# Appendix A. Inferring an inverse-power potential from nuclear scattering cross sections

## A.1 Model, conventions and data

An ion of atomic number $Z_1$, mass $M_1$ and laboratory energy $E$ collides with a free atom ($Z_2$, $M_2$) at rest. The collision is taken to be classical, nonrelativistic and elastic, with the repulsive potential

$$V(r)=\frac{C}{r^{s}},\qquad C=\frac{k}{s}\,Z_1Z_2e^2a^{s-1}. \tag{A1}$$

Here $e^2$ stands for the squared elementary charge divided by $4\pi\epsilon_0$, and the positive numbers $s$ and $k$ are the unknown parameters. The screening length is fixed by convention as

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\left(Z_1^{2/3}+Z_2^{2/3}\right)^{1/2}},$$

where $a_0$ is the Bohr radius.

The energy in the centre-of-mass frame is $E_c=M_2E/(M_1+M_2)$. A deflection through the angle $\theta$ in that frame transfers the energy $T=T_m\sin^2(\theta/2)$ to the atom, with $T_m=4M_1M_2E/(M_1+M_2)^2$. The reduced energy $\varepsilon$ and the scattering variable $x$ are defined by

$$\varepsilon=\frac{aE_c}{Z_1Z_2e^2},\qquad x=\varepsilon\sin\frac{\theta}{2}=\varepsilon\sqrt{\frac{T}{T_m}},$$

and the scattering function $f$ by

$$d\sigma=\pi a^2\,\frac{f(x)}{x^2}\,dx. \tag{A2}$$

Since $dx/dT=x/2T$, a value of the differential cross section $D=d\sigma/dT$ converts into

$$f=\frac{2xTD}{\pi a^2}. \tag{A3}$$

The system is a model of 3 keV tungsten ions striking tungsten atoms, with $Z_1=Z_2=$ 74 and equal masses. Then $T_m=E$, $E_c=E/2$, $a=$ 0.0789 Å and $\varepsilon=$ 0.00150.

The readings $D_j$ in the table were made for this exercise and rounded to three figures. They stand for a recoil spectrum recorded under single-collision conditions. Each has an independent relative standard deviation $\Delta_0$ of 3%. All five share a further relative standard deviation $\Delta_N$ of 4% from the calibration of ion dose and target density. The energies are treated as free of error, and the last two columns follow from the definition of $x$ and from (A3).

| $j$ | $T_j$ (eV) | $D_j$ (Å²/eV) | $x_j$ | $f_j$ |
|---|---|---|---|---|
| −2 | 0.05 | 384 | 6.13 × 10⁻⁶ | 0.0120 |
| −1 | 0.2 | 57.3 | 1.23 × 10⁻⁵ | 0.0144 |
| 0 | 0.8 | 9.54 | 2.45 × 10⁻⁵ | 0.0191 |
| 1 | 3.2 | 1.52 | 4.90 × 10⁻⁵ | 0.0244 |
| 2 | 12.8 | 0.233 | 9.80 × 10⁻⁵ | 0.0299 |

The problem is to find $s$, $k$ and the scattering function, with their uncertainties. All inferred values belong to this model system.

## A.2 From the potential to the scattering function

The impulse approximation rests on the premise $\theta\ll1$; the angles belonging to the table run from 0.00816 to 0.131 rad. The transverse force is integrated along the undeflected path $r^2=p^2+z^2$, where $p$ is the impact parameter. With relative speed $v$ and reduced mass $\mu$, the angle is the transverse momentum divided by $\mu v$. Using $dt=dz/v$ and $\mu v^2=2E_c$ gives

$$\theta=\frac{1}{2E_c}\int_{-\infty}^{\infty}\left(-\frac{dV}{dr}\right)\frac{p}{r}\,dz=\frac{sCp}{2E_c}\int_{-\infty}^{\infty}\frac{dz}{(p^2+z^2)^{(s+2)/2}}.$$

The substitution $z=p\tan\alpha$ turns the last integral into $p^{-s-1}$ times a beta integral,

$$\int_{-\pi/2}^{\pi/2}\cos^s\alpha\,d\alpha=\frac{\sqrt{\pi}\,\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac{s}{2}+1\right)}.$$

With $\Gamma(s/2+1)=(s/2)\,\Gamma(s/2)$, the deflection becomes

$$\theta=Gu,\qquad u=\frac{V(p)}{E_c},\qquad G=\frac{\sqrt{\pi}\,\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac{s}{2}\right)}. \tag{A4}$$

Put $m=1/s$. From (A1), $\varepsilon u=mk(a/p)^s$, and to first order in the angle $x=\varepsilon\theta/2$. The energy therefore cancels from the relation between $x$ and $p$:

$$x=\frac{mkG}{2}\left(\frac{a}{p}\right)^{s},\qquad p^2=a^2\left(\frac{mkG}{2}\right)^{2m}x^{-2m}. \tag{A5}$$

Because $p$ falls monotonically with $x$, the cross section is $d\sigma=\pi\,|dp^2/dx|\,dx$. Comparison with (A2) yields

$$\boxed{\,f(x)=\lambda\,x^{1-2m},\qquad \lambda=2m\left(\frac{mkG}{2}\right)^{2m}\,} \tag{A6}$$

For $s=k=1$ one has $G=1$ and $f=1/(2x)$, which is the Rutherford cross section. Solving (A6) for the strength of the potential gives

$$k=\frac{2s}{G}\left(\frac{s\lambda}{2}\right)^{s/2}. \tag{A7}$$

The deflection (A4) contains $k$ and $a$ through the product $C$. A change in the convention for $a$ at fixed $C$ thus rescales $k$ as $a^{1-s}$ and $\lambda$ as $a^{2m-2}$, and leaves $d\sigma/dT$ unchanged.

## A.3 Inversion of the data

Let $x_c$ be the value of $x$ in the middle row. Successive energies differ by a factor of 4, so $\xi_j=\ln(x_j/x_c)=j\ln2$. These abscissae satisfy $\sum\xi_j=0$ and $Q=\sum\xi_j^2=10(\ln2)^2$. According to (A6), the quantities $y_j=\ln f_j$ lie on a straight line,

$$y_j=A+B\xi_j,\qquad B=1-2m,\qquad A=\ln\lambda+B\ln x_c.$$

Minimising the sum of squared residuals gives two uncoupled equations, with the solutions

$$A=\frac15\sum_j y_j,\qquad B=\frac1Q\sum_j\xi_jy_j. \tag{A8}$$

The data yield $A=$ -3.969 and $B=$ 0.339. The squared residuals, summed and divided by $\Delta_0^2$, give $\chi^2=$ 2.8 for three degrees of freedom. The parameters follow from

$$s=\frac{2}{1-B},\qquad \ln\lambda=A-B\ln x_c \tag{A9}$$

and from (A7), and are $s=$ 3.03, $\lambda=$ 0.69 and $k=$ 3.2.

## A.4 Propagation of errors

Errors are carried to first order, and $\Delta_X$ denotes the standard deviation of a quantity $X$. Write the error of $y_j$ as $\eta_j+\nu$. The $\eta_j$ have variance $\Delta_0^2$, the common calibration error $\nu$ has variance $\Delta_N^2$, and all are independent with zero mean. From (A8),

$$dA=\nu+\frac15\sum_j\eta_j,\qquad dB=\frac1Q\sum_j\xi_j\eta_j.$$

The calibration error drops out of the slope because $\sum\xi_j=0$. The covariance of $A$ and $B$, equal to $\Delta_0^2\sum\xi_j/5Q$, vanishes for the same reason. The variances are

$$\Delta_A^2=\Delta_N^2+\frac{\Delta_0^2}{5},\qquad \Delta_B^2=\frac{\Delta_0^2}{Q}, \tag{A10}$$

so that $\Delta_A=$ 0.042 and $\Delta_B=$ 0.014.

**Exponent and coefficient.** Differentiating (A9) gives

$$\Delta_s=\frac{s^2}{2}\Delta_B,\qquad \Delta_{\ln\lambda}^2=\Delta_A^2+(\ln x_c)^2\Delta_B^2.$$

The values are $\Delta_s=$ 0.06 and $\Delta_{\ln\lambda}=$ 0.15. The slope term is the larger contribution to the second of these: $\lambda$ is the value of the power law at $x=1$, whereas the data are centred on $\ln x_c=$ -10.6.

**Potential.** The errors of $\lambda$ and $s$ are correlated through $B$, so the potential is best expressed in the uncorrelated pair $A$ and $s$. By (A5) and (A6), $p^2=a^2sf/(2x)$. The impact parameter belonging to $x_c$ is therefore

$$p_c=a\left(\frac{s\exp A}{2x_c}\right)^{1/2}.$$

At this distance (A4) fixes $V(p_c)=2x_cE_c/(\varepsilon G)$, and hence

$$\ln V(r)=\ln\frac{2x_cE_c}{\varepsilon G}+s\ln\frac{p_c}{r}.$$

Since $d\ln p_c=\tfrac12(dA+ds/s)$, the differential at fixed $r$ is

$$d\ln V(r)=\frac{s}{2}\,dA+\ln\frac{r_*}{r}\,ds,\qquad r_*=p_c\exp\left(\frac12-\frac{d\ln G}{ds}\right). \tag{A11}$$

Here $d\ln G/ds=\tfrac12\left[\psi\!\left(\tfrac{s+1}{2}\right)-\psi\!\left(\tfrac{s}{2}\right)\right]$, with $\psi$ the digamma function. The two terms of (A11) are uncorrelated, which gives

$$\Delta_{\ln V}^2=\frac{s^2}{4}\Delta_A^2+\left(\ln\frac{r_*}{r}\right)^2\Delta_s^2.$$

The relative error of the potential is smallest at $r=r_*$. The fit gives $p_c=$ 2.69 Å and $r_*=$ 3.67 Å, where $V=$ 9.6 eV with a relative standard deviation of 6.4%.

**Strength.** Equation (A1) gives $k=saV(a)/(Z_1Z_2e^2)$. Setting $r=a$ in (A11) and adding $ds/s$ leads to

$$\Delta_{\ln k}^2=\frac{s^2}{4}\Delta_A^2+\left(\frac1s+\ln\frac{r_*}{a}\right)^2\Delta_s^2. \tag{A12}$$

The result, $\Delta_{\ln k}=$ 0.27, exceeds the relative error of $V(r_*)$ because $k$ refers to a distance smaller than $r_*$ by a factor of 47.

## A.5 An integer exponent

Now add the premise that $s$ is an integer. The slopes for $s=2$, 3 and 4 are $B=0$, $1/3$ and $1/2$. They lie 24.8, 0.4 and 11.8 standard deviations from the fitted slope, so the data select $s=3$. Then $m=1/3$ and $G=2$, and (A6) and (A7) reduce to

$$f=\lambda x^{1/3},\qquad \lambda=\frac23\left(\frac k3\right)^{2/3},\qquad k=3\left(\frac{3\lambda}{2}\right)^{3/2}. \tag{A13}$$

Fixing the slope does not alter the least-squares value of $A$, because the equations leading to (A8) are uncoupled. Thus $\lambda=x_c^{-1/3}\exp A=$ 0.650 and $k=$ 2.89.

The five values $f_j$ are compared in the figure with the power laws $f=(x/x_c)^B\exp A$ for $s=2$, 3 and 4, all with the fitted intercept $A=$ -3.969. On logarithmic axes these are straight lines that cross at $x_c$, and a calibration error would move all the points up or down together without changing their slope. The points follow the line for $s=3$, whereas the line for $s=2$ is flat and that for $s=4$ rises too steeply.

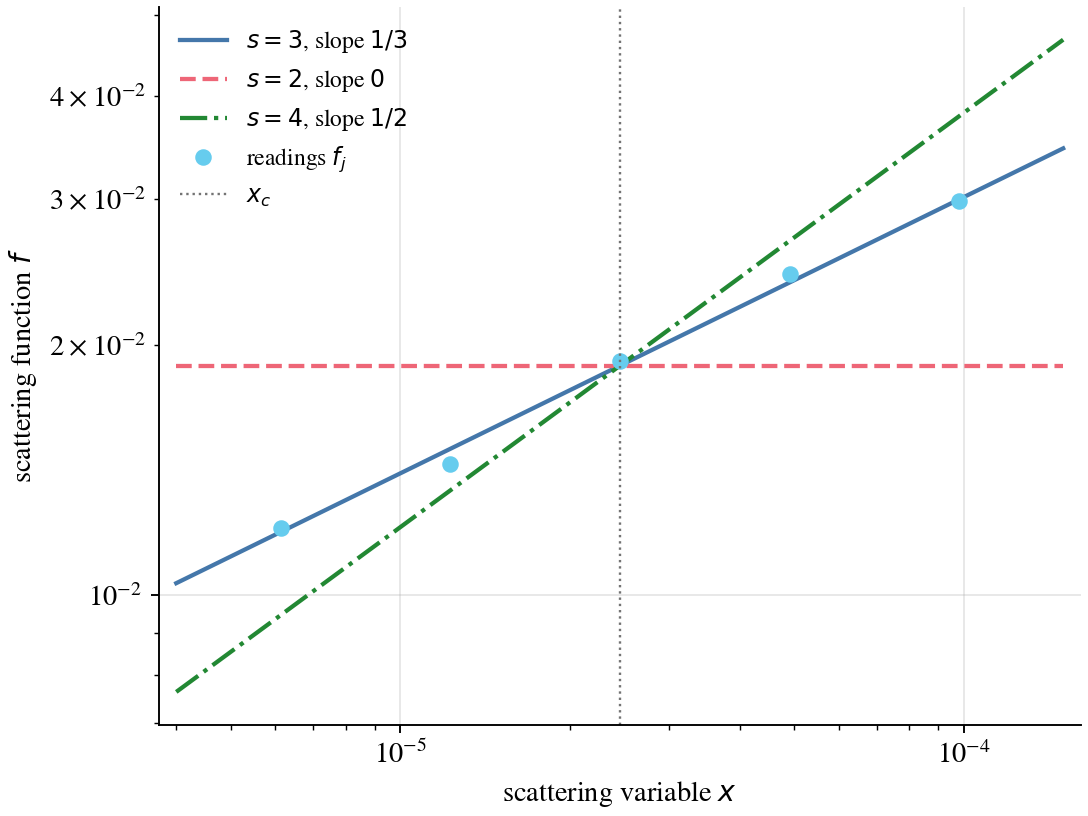

The slope no longer contributes to the errors, which become

$$\Delta_{\ln\lambda}=\Delta_A,\qquad \Delta_{\ln k}=\tfrac32\Delta_A,$$

or 4.2% and 6.3%. Repeating the readings reduces the second term of $\Delta_A^2$ in (A10) but leaves the first. With the same dose and density calibration, the relative error of $k$ therefore cannot fall below $3\Delta_N/2$, which is 6.0%.

## A.6 Systematic error of the impulse approximation

For $s=3$, conservation of energy and angular momentum gives the classical deflection integral

$$\theta=\pi-2\int_0^{w_0}\frac{dw}{\sqrt{1-w^2-uw^3}}, \tag{A14}$$

where $w=p/r$ and $w_0$ is the positive zero of the radicand. Introduce $\zeta$ by $\zeta^2=w^2+uw^3$, so that $\zeta$ runs from 0 to 1. Inverting in powers of $u$ gives $w=\zeta-\tfrac12u\zeta^2+\tfrac58u^2\zeta^3+O(u^3)$, and so

$$\theta=\pi-2\int_0^1\frac{1-u\zeta+\frac{15}{8}u^2\zeta^2}{\sqrt{1-\zeta^2}}\,d\zeta+O(u^3)=2u-\frac{15\pi}{16}u^2+O(u^3).$$

The first term reproduces (A4). To the next order $2u=\theta\,(1+15\pi\theta/64)$, and therefore

$$p^2\propto u^{-2/3}\propto\theta^{-2/3}\left(1-\frac{5\pi}{32}\theta\right).$$

The difference between $\sin(\theta/2)$ and $\theta/2$ is of relative order $\theta^2$ and does not enter at this order. Differentiating $p^2$ gives

$$f=\lambda x^{1/3}\left[1+b+O(\theta^2)\right],\qquad b=\frac{5\pi}{64}\,\theta. \tag{A15}$$

Each $y_j$ thus lies above the power law by $b_j$ to first order. The offset grows from 0.20% in the first row to 3.2% in the last. Since (A8) is linear, the fitted intercept is too high by $\sum b_j/5=$ 0.012 and the fitted slope by $\sum\xi_jb_j/Q=$ 0.010. Each shift is smaller than the corresponding standard deviation in (A10).

The expansion can be checked by evaluating (A14) numerically. Let $q$ be the ratio of the potential at closest approach to $E_c$, so that $w_0^2=1-q$ and $u=q(1-q)^{-3/2}$. The substitution $w=w_0\sin\varphi$ gives

$$\theta=\pi-2\sqrt{1-q}\int_0^{\pi/2}\left(1+\frac{q\sin^2\varphi}{1+\sin\varphi}\right)^{-1/2}d\varphi,\qquad p^2=r_0^2\,\frac{1-q}{q^{2/3}}, \tag{A16}$$

where $r_0=(C/E_c)^{1/3}$ is the distance of closest approach in a head-on collision. Differentiating both expressions with respect to $q$ yields the cross section without expansion. At the largest angle of the table it is 1.0322 times the power law, against 1.0321 from (A15).

Subtracting $b_j$ from each $y_j$ moves the freely fitted exponent to 2.98 ± 0.06, which again selects $s=3$. With that exponent the corrected parameters are

- $\lambda=$ 0.642 ± 0.027,
- $k=$ 2.84 ± 0.18,
- $C=$ 464 ± 29 eV Å³.

The readings were generated from (A16) with the assumed values $s=3$ and $k=$ 2.7, for which $\lambda=$ 0.621. They were then multiplied by a common factor of 1.03, given individual offsets of up to 3%, and rounded. The inferred $k$ and $\lambda$ agree with the generating values within one standard deviation.

## A.7 Consequence for the stopping cross section

The nuclear stopping cross section is $S_n=\int T\,d\sigma$, taken over all transfers up to $T_m$. Its evaluation needs the further premise that the inferred potential holds down to $r_0=$ 0.677 Å. Extending the power law (A6) to $x=\varepsilon$, with $m<1$, gives

$$S_n^{\mathrm{pl}}=\frac{\pi a^2T_m}{\varepsilon^2}\int_0^{\varepsilon}f(x)\,dx=\frac{\pi a^2T_m\lambda\,\varepsilon^{-2m}}{2(1-m)}.$$

For $s=3$ this equals $\tfrac12\pi r_0^2T_m$, or 21.6 eV nm². The extension includes angles that violate the premise $\theta\ll1$. Using (A16) at all angles gives instead

$$S_n=\pi r_0^2T_m\,J,\qquad J=\int_0^1\sin^2\frac{\theta(q)}{2}\;\frac{2+q}{3q^{5/3}}\,dq.$$

Numerical integration yields $J=$ 0.647, so that $S_n=$ 27.9 ± 1.2 eV nm². Both expressions are proportional to $r_0^2$, hence to $\lambda$, and carry the same relative error $\Delta_A$. Their ratio $2J$ is independent of $k$ and of the calibration. The stopping cross section of the inferred potential exceeds the power-law value by 29%, which is more than the 4.2% uncertainty passed on by the data.